# Bismuth incorporation by insertion, ejection and burial

A Bi atom that lands on growing GaSb can desorb, wait in a surface adlayer, or exchange with an Sb atom in the exposed crystal plane. After an exchange it is either ejected back to the adlayer or buried by the next layer. This tutorial derives the Bi fraction $x$ of the resulting GaSb$_{1-x}$Bi$_x$ from these competing rates.

## Premises and conventions

All surface quantities are counted per anion site of the exposed plane, whose site density is $N_s$.

1. **Adlayer.** Each anion site offers one adlayer position. The occupied fraction is $\theta$. Bi arrives with atomic flux $F$ (atoms per area and time) and sticks with probability $s$ on an empty position and zero on an occupied one. The supply rate per empty position is
$$\phi=\frac{sF}{N_s}.$$
An adlayer Bi atom desorbs at rate $k_d$.
2. **Insertion.** An adlayer Bi atom replaces the Sb atom below it at rate $k_{in}$.
3. **Ejection.** A Bi atom in the exposed plane returns to the adlayer at rate $k_{out}$, and Sb refills its site at once. The coefficients $k_{in}$, $k_{out}$ and $k_d$ do not depend on composition or coverage.
4. **Burial.** Growth completes $G$ layers per unit time. Each exposed site is buried with probability $G\,dt$ in a time $dt$, whatever its age and occupant. A newly exposed anion site starts with Sb.
5. **Floating adlayer.** Adlayer Bi moves up onto each new plane. Buried atoms stay where they are.
6. **Steady growth.** Fluxes and temperature are constant, and $\theta$ is uniform over the surface.

## Step 1: one site, from exposure to burial

Let $p(t)$ be the probability that a site exposed for a time $t$ holds Bi. It gains Bi when it holds Sb and has an adlayer Bi atom above it. It loses Bi by ejection. In the mean-field form, which uses the uniform $\theta$,

$$\frac{dp}{dt}=k_{in}\theta(1-p)-k_{out}p,\qquad p(0)=0.$$

The solution of this linear equation is

$$p(t)=\frac{k_{in}\theta}{k_{in}\theta+k_{out}}\left[1-e^{-(k_{in}\theta+k_{out})t}\right].$$

By premise 4, the exposure time at burial has the probability density $Ge^{-Gt}$. The fraction frozen into the crystal is $p$ averaged over this density:

$$x=\int_0^\infty Ge^{-Gt}p(t)\,dt
=\frac{k_{in}\theta}{k_{in}\theta+k_{out}}\left[1-\frac{G}{G+k_{in}\theta+k_{out}}\right]
=\frac{k_{in}\theta}{G+k_{out}+k_{in}\theta}.$$

The last term in the denominator expresses site blocking: a site that already holds Bi cannot accept another. In the dilute limit, $k_{in}\theta\ll G+k_{out}$, it drops out:

$$\boxed{x=\frac{k_{in}\theta}{G+k_{out}}}$$

At a given $\theta$, the ratio of the dilute expression to the full one is $1+k_{in}\theta/(G+k_{out})$. The relative excess of the dilute formula therefore equals the $x$ that it predicts.

## Step 2: the adlayer coverage

Let $y$ be the Bi fraction of the exposed plane. Burial removes Bi from this plane at rate $Gy$ per site, because each buried site is replaced by one that starts with Sb. In the dilute limit the two balances are

$$\frac{d\theta}{dt}=\phi(1-\theta)-k_d\theta-k_{in}\theta+k_{out}y,$$

$$\frac{dy}{dt}=k_{in}\theta-(k_{out}+G)y.$$

Burial is blind to the occupant, so the crystal receives the composition $y$. Setting the second equation to zero gives $y=k_{in}\theta/(G+k_{out})$, which is the boxed result again.

The same condition states that the net transfer out of the adlayer, $k_{in}\theta-k_{out}y$, equals $Gy$. Define

$$q=\frac{k_{in}}{G+k_{out}},$$

so that $y=x=q\theta$. The steady adlayer balance becomes

$$\phi(1-\theta)=(k_d+Gq)\theta.$$

Solving for $\theta$ and inserting $\phi=sF/N_s$ gives a Langmuir form:

$$\boxed{\theta=\frac{bF}{1+bF},\qquad b=\frac{s}{N_s\,(k_d+Gq)}}$$

The coefficient $b$ contains both ways by which Bi leaves the adlayer for good: desorption, $k_d$, and burial, $Gq$. It reduces to the pure desorption value $s/(N_sk_d)$ when $Gq\ll k_d$. It does not depend on $F$.

## Step 3: saturation with Bi flux

Combining the two boxed results gives

$$x=q\,\frac{bF}{1+bF},\qquad \frac{dx}{dF}=\frac{qb}{(1+bF)^2}>0.$$

The fraction rises with flux at a decreasing slope and tends to $q$ as the adlayer fills. It reaches $q/2$ at $F=1/b$. The dilute description of the whole curve requires $q\ll1$.

Taking the reciprocal separates the bottlenecks:

$$\frac1x=\frac{G+k_{out}}{k_{in}}\left(1+\frac{k_d}{\phi}\right)+\frac{G}{\phi}.$$

The last term enforces conservation of Bi. Since $1/x>G/\phi$, the buried rate $Gx$ stays below the supply rate $\phi$.

This form also gives a way to extract $k_{out}$. At fixed temperature and flux, $1/x$ is a straight line in $G$, with intercept $I$ and slope $S$:

$$I=\frac{k_{out}}{k_{in}}\left(1+\frac{k_d}{\phi}\right),\qquad S=\frac{1}{k_{in}}\left(1+\frac{k_d}{\phi}\right)+\frac1\phi.$$

Therefore

$$k_{out}=\frac{I}{S-1/\phi}.$$

A growth-rate series with known $\phi$ yields the ejection rate without separate knowledge of $k_{in}$ or $k_d$.

## Step 4: the drop with temperature

At fixed $k_{in}$ and $\theta$, raising $k_{out}$ from zero to $G$ halves $x$. Heating changes the other rates too, so the sign of the full temperature dependence needs a calculation.

Let the three rates follow Arrhenius laws with constant prefactors and positive activation energies $E_{in}$, $E_{out}$ and $E_d$. Hold $F$, $G$, $s$ and $N_s$ fixed. In the expression for $1/x$, the term $G/\phi$ is then constant, and the temperature acts through

$$u=\frac{G+k_{out}}{k_{in}}\left(1+\frac{k_d}{\phi}\right).$$

Each Arrhenius rate obeys $dk/dT=kE/(k_BT^2)$. Differentiating $\ln u$ factor by factor gives

$$\frac{d\ln u}{dT}=\frac{B}{k_BT^2},\qquad
B=E_{out}\frac{k_{out}}{G+k_{out}}+E_d\frac{k_d}{\phi+k_d}-E_{in}.$$

Since $1/x=u+G/\phi$, the Bi fraction falls on heating exactly when $B>0$.

If ejection exceeds burial, $k_{out}>G$, the first term of $B$ is larger than $E_{out}/2$. The condition $E_{in}\le E_{out}/2$ then guarantees $B>0$. Under this condition, $x$ falls with temperature throughout the range where ejection outruns burial. The fall can begin earlier, because $B$ may already be positive while $k_{out}<G$.

## Step 5: how many layers until the steady state

The two balances of Step 2 are linear. Their deviations from the steady state decay with rates $\lambda$ that satisfy

$$\lambda^2-\Sigma\lambda+D=0,$$

$$\Sigma=\phi+k_d+k_{in}+k_{out}+G,\qquad D=(\phi+k_d)(G+k_{out})+k_{in}G.$$

The discriminant equals $(\phi+k_d+k_{in}-G-k_{out})^2+4k_{in}k_{out}$, which is positive. Both $\Sigma$ and $D$ are positive as well, so both roots are real and positive and the steady state is stable. The slower rate is

$$\lambda_s=\frac{\Sigma-\sqrt{\Sigma^2-4D}}{2}.$$

The slow transient decays by a factor $e$ over $G/\lambda_s$ layers.

## Numerical illustration: a GaSbBi mid-infrared well

A model well of 40 layers is grown at 0.5 layers per second with a Bi flux of 3 × 10¹³ cm$^{-2}$ s$^{-1}$. Two substrate temperatures are compared, 580 K and 640 K.

The following parameters are assumed, so the results belong to the model:

- The site density is $N_s=$ 5 × 10¹⁴ cm$^{-2}$ and the sticking probability is $s=$ 1.
- At 580 K the rates are $k_{in}=$ 0.05 s$^{-1}$, $k_{out}=$ 0.1 s$^{-1}$ and $k_d=$ 0.01 s$^{-1}$.
- The activation energies are $E_{in}=$ 0.4 eV, $E_{out}=$ 1.6 eV and $E_d=$ 1.2 eV.

**Cooler growth.** The supply rate is $\phi=$ 0.0600 s$^{-1}$. The saturation fraction is $q=$ 0.0833, and the adlayer is half full at $F=1/b=$ 2.58 × 10¹³ cm$^{-2}$ s$^{-1}$. At the chosen flux, $\theta=$ 0.537 and

$$x=q\theta.$$

This gives a Bi content of 4.48 % of the anion sites. Solving the balances with site blocking retained gives 4.35 %.

**Hotter growth.** Each rate is scaled from its value at $T_1=$ 580 K by

$$k(T)=k(T_1)\exp\left[\frac{E}{k_B}\left(\frac1{T_1}-\frac1T\right)\right].$$

At 640 K this gives $k_{in}=$ 0.106 s$^{-1}$, $k_{out}=$ 2.01 s$^{-1}$ and $k_d=$ 0.0950 s$^{-1}$. Ejection now exceeds burial; the two rates are equal at 611 K.

| Temperature (K) | Bi flux (cm$^{-2}$ s$^{-1}$) | $k_{out}/G$ | $\theta$ | $x$ (%) |
|---|---|---|---|---|
| 580 | 3 × 10¹³ | 0.200 | 0.537 | 4.48 |
| 580 | 6.00 × 10¹³ | 0.200 | 0.699 | 5.83 |
| 640 | 3 × 10¹³ | 4.02 | 0.341 | 1.44 |

Doubling the flux at the lower temperature multiplies $x$ by 1.30, less than two, because the adlayer is filling. Heating at the original flux multiplies $x$ by 0.321. This factor is the product of 0.506 from $q$, where ejection outweighs faster insertion, and 0.634 from the thinner adlayer.

At 580 K, $B=$ 0.0381 eV. It is positive, and both of its rate fractions grow with temperature, so $x$ falls over the whole interval between the two temperatures.

Each curve of Bi content against substrate temperature passes through a maximum and is already falling at 611 K, where ejection overtakes burial. The curves show the dilute result $x=q\theta$ for Bi fluxes of 3 × 10¹³ and 6.00 × 10¹³ cm$^{-2}$ s$^{-1}$, with growth held at 0.5 layers per second and the other model parameters as assumed above. Doubling the flux raises $x$ at every temperature shown, but does not remove the drop on heating.

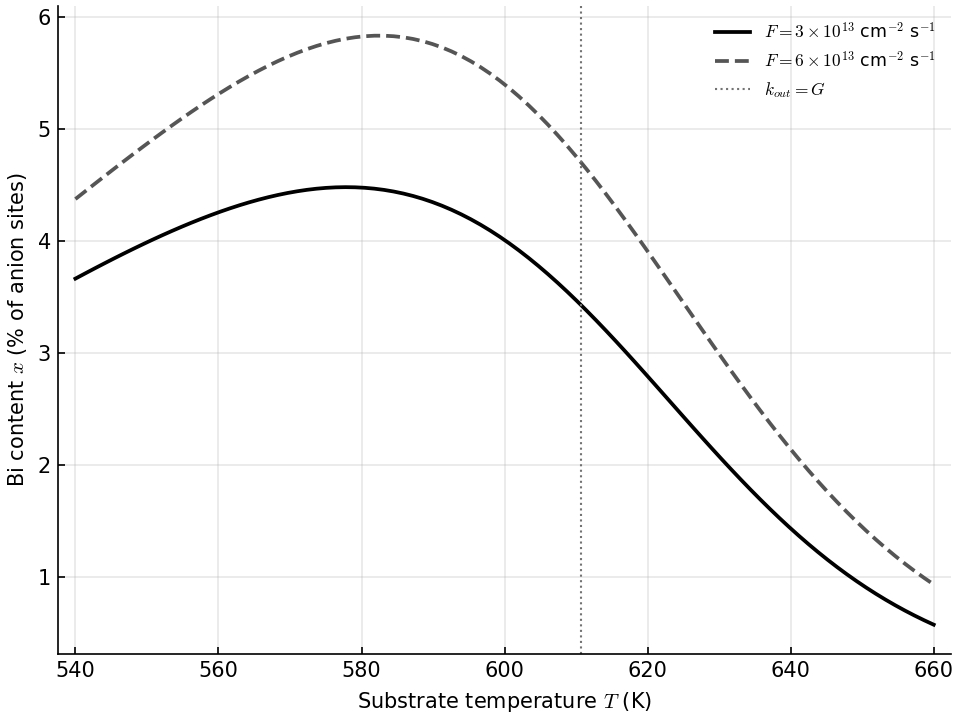

For the first row of the table, the slow transient has a decay length of $G/\lambda_s=$ 4.55 layers. Over the full well its amplitude shrinks to 1.5 × 10⁻⁴ of the starting value. The upper part of the well therefore grows at the steady composition.